# Thinning a thick MoS₂ flake: how layer number responds to a change

**Question.** A 2H-MoS₂ flake of 250 layers gets 100 cycles, each a dose of Cl radicals followed by Ar ions. A cycle removes the exposed layer at a site with an assumed probability $p$ = 0.9. I change one condition at a time. Which way do the mean depth and the site-to-site spread move, and by how much?

## Model and result

I treat the surface as many independent sites, each a stack of $N$ layers. My premises:

- in each cycle the exposed layer at a site is removed with probability $p$, independently of earlier cycles;
- $p$ is the same for every layer;
- a cycle never removes more than one layer at a site.

Let $q=1-p$, and let $K$ be the number of layers removed at a site after $m$ cycles. For $m\le N$ no site can run out, so $K$ is a sum of $m$ independent variables that equal 1 with probability $p$ and 0 otherwise. A given sequence with $k$ removals has probability $p^kq^{m-k}$, and there are $\binom{m}{k}$ such sequences:

$$P_k=\binom{m}{k}p^kq^{m-k}.$$

Each term of the sum has mean $p$ and variance $p-p^2=pq$. Means add, and so do variances of independent terms:

$$\mu=mp,\qquad \sigma^2=mpq.$$

For $m>N$ I let $K$ count the removals in an endless stack. The real stack then loses $\min(K,N)$ layers.

To get lengths I assume that the layers keep their bulk spacing. The 2H cell holds two layers, so $d=c/2$. With the compiled value $c$ = 12.294 Å (300 K, arXiv:1605.07067), $d$ = 0.615 nm, and the flake starts 154 nm thick.

**Baseline.** $\mu$ = 90 layers and $\sigma$ = 3 layers, which is a mean depth of 55.3 nm with an rms spread of 1.84 nm.

## Change 1: a more complete cycle

I raise $p$ by an assumed 0.05, to 0.95, and keep $m$.

**Reasoning.** The mean must rise in proportion to $p$. For the spread I look at the missed removals: if none were missed, all sites would be level. This change halves $q$, which by itself would halve the variance. The larger $p$ gives part of that back. I therefore expect $\sigma$ to fall, by a factor between $1/\sqrt2$ and 1.

**Calculation.** The mean becomes 95 layers. The spread changes by the factor

$$\frac{\sigma_1}{\sigma}=\sqrt{\frac{p_1q_1}{pq}},$$

which is 0.726, so $\sigma_1$ = 2.18 layers. The flake is thinned further and ends smoother.

## Change 2: the same step in a weak process

Now I start from an assumed $p$ = 0.2 and add the same 0.05, again with 100 cycles.

**Reasoning.** It is tempting to carry over "higher $p$, smoother surface". But at fixed $m$

$$\frac{\partial\sigma^2}{\partial p}=m(1-2p),$$

which is positive for $p<1/2$. At $p=0$ no site has moved and the surface is level, so the first removals must create spread. Both mean and spread should rise.

**Calculation.** The mean goes from 20 to 25 layers, and $\sigma$ goes from 4 to 4.33 layers, a factor of 1.08. The sign of the roughness response has flipped relative to change 1.

## Change 3: twice as many cycles

I return to the baseline $p$ and run 200 cycles. This is still fewer than the number of layers, so the binomial law holds at every site.

**Reasoning.** The mean doubles. The second half of the run adds an independent contribution of equal variance, so the variances add and $\sigma$ grows by $\sqrt2$. The absolute roughness rises while the relative roughness $\sigma/\mu$ falls by $1/\sqrt2$.

**Calculation.** $\mu$ = 180 layers and $\sigma$ = 4.24 layers. The ratio $\sigma/\mu$ drops from 3.33 % to 2.36 %.

## Change 4: a less complete cycle at the same mean depth

I lower $p$ to an assumed 0.75, but add cycles until the mean depth is back at its baseline value.

**Reasoning.** The held quantity is now $\mu$, so $m=\mu/p$ and

$$\sigma^2=\mu(1-p).$$

At fixed $\mu$ this falls with $p$ over the whole range $0<p<1$, without the sign change of change 2. Lower $p$ must therefore roughen the surface, and the extra cycles restore the mean without restoring the smoothness. The variance should grow as $q$ does.

**Calculation.** I need 120 cycles. The variance grows by the factor 2.50, and $\sigma$ rises from 3 to 4.74 layers.

## Change 5: a thinner flake

I keep the baseline $p$ and $m$, but start with $N$ = 90 layers, which equals the baseline mean $\mu$.

**Reasoning.** A first guess is that the average site is just cleared, so the flake is gone. That ignores the spread. Sites that lag keep some layers, and sites that would have run ahead cannot compensate, because they have nothing left to lose. The mean number removed must lie below $N$.

The shortfall has a bound. Since $K-\mu$ averages to zero, its positive part has the mean $\tfrac12\langle|K-\mu|\rangle$, and this is at most $\sigma/2$ by the Cauchy–Schwarz inequality. So I expect a mean residue of at most 1.50 layers.

The spread cannot grow: cutting two values off at $N$ never increases their difference, and a variance is half the mean squared difference of two independent copies.

**Calculation.** The mean residue equals the mean of the removals cut off, $\sum_{k\ge N}(k-N)P_k$, because $N=\mu$. From $p(m-k)P_k=q(k+1)P_{k+1}$ I get

$$(k-mp)P_k=q\left[kP_k-(k+1)P_{k+1}\right].$$

The sum from $k=N$ to $m$ telescopes, with $P_{m+1}=0$:

$$\sum_{k=N}^{m}(k-N)P_k=qNP_N\qquad(N=mp).$$

This gives a mean residue of 1.19 layers, within the bound. The mean removed is 88.8 layers. Summing $[\min(k,N)-\langle\min(K,N)\rangle]^2P_k$ over $k$ gives a spread of 1.85 layers. The expected fraction of cleared sites, $\sum_{k\ge N}P_k$, is 58.3 %; the other sites still carry MoS₂.

## Summary of the responses

| Case | Mean removed (layers) | $\sigma$ (layers) | rms spread (nm) |
|---|---|---|---|
| Baseline | 90 | 3 | 1.84 |
| 1: higher $p$ | 95 | 2.18 | 1.34 |
| 2: weak process, before | 20 | 4 | 2.46 |
| 2: weak process, after | 25 | 4.33 | 2.66 |
| 3: twice the cycles | 180 | 4.24 | 2.61 |
| 4: lower $p$, same mean | 90 | 4.74 | 2.92 |
| 5: thinner flake | 88.8 | 1.85 | 1.14 |

These are the model's responses for the assumed probabilities. To predict the sign for the roughness, I must first say what is held fixed: at fixed cycle number it depends on which side of $1/2$ the probability lies, while at fixed mean depth a higher $p$ gives a smaller spread throughout, as long as no site runs out of layers.

Fixed cycle number and fixed mean depth are compared through $\sigma$ as a function of $p$, with $m$ = 100 cycles on one curve and $\mu$ = 90 layers on the other, for stacks deep enough that no site runs out. At fixed $m$ the spread rises up to $p=1/2$ and then falls, whereas at fixed $\mu$ it falls throughout. The curves cross at the baseline, $p$ = 0.9.

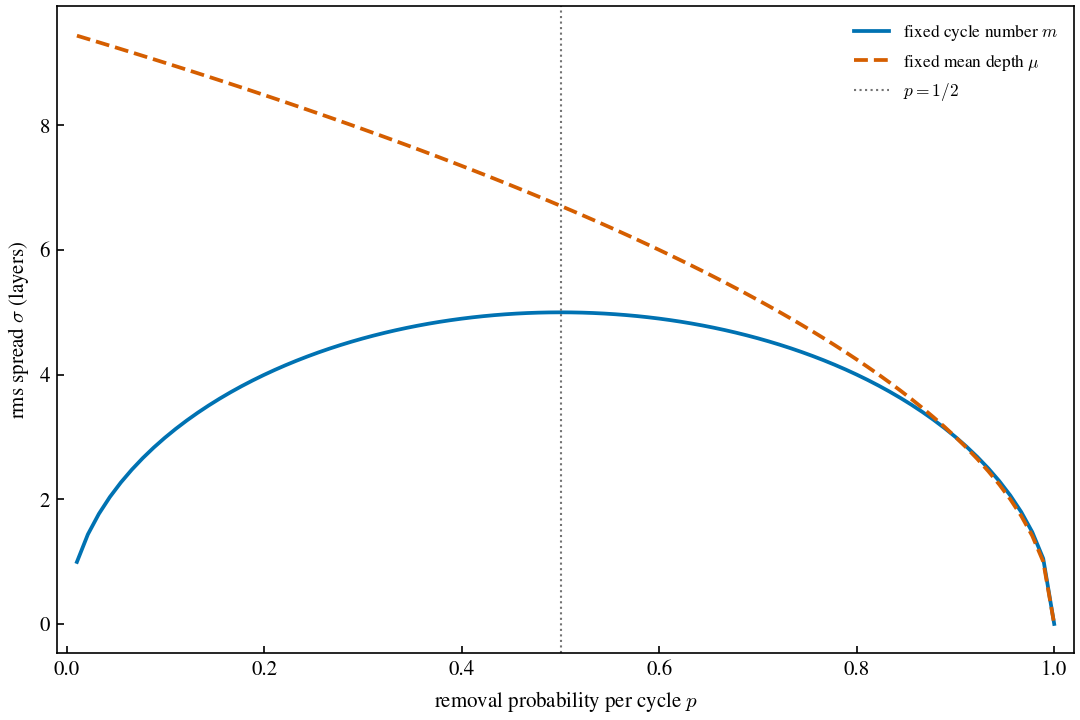

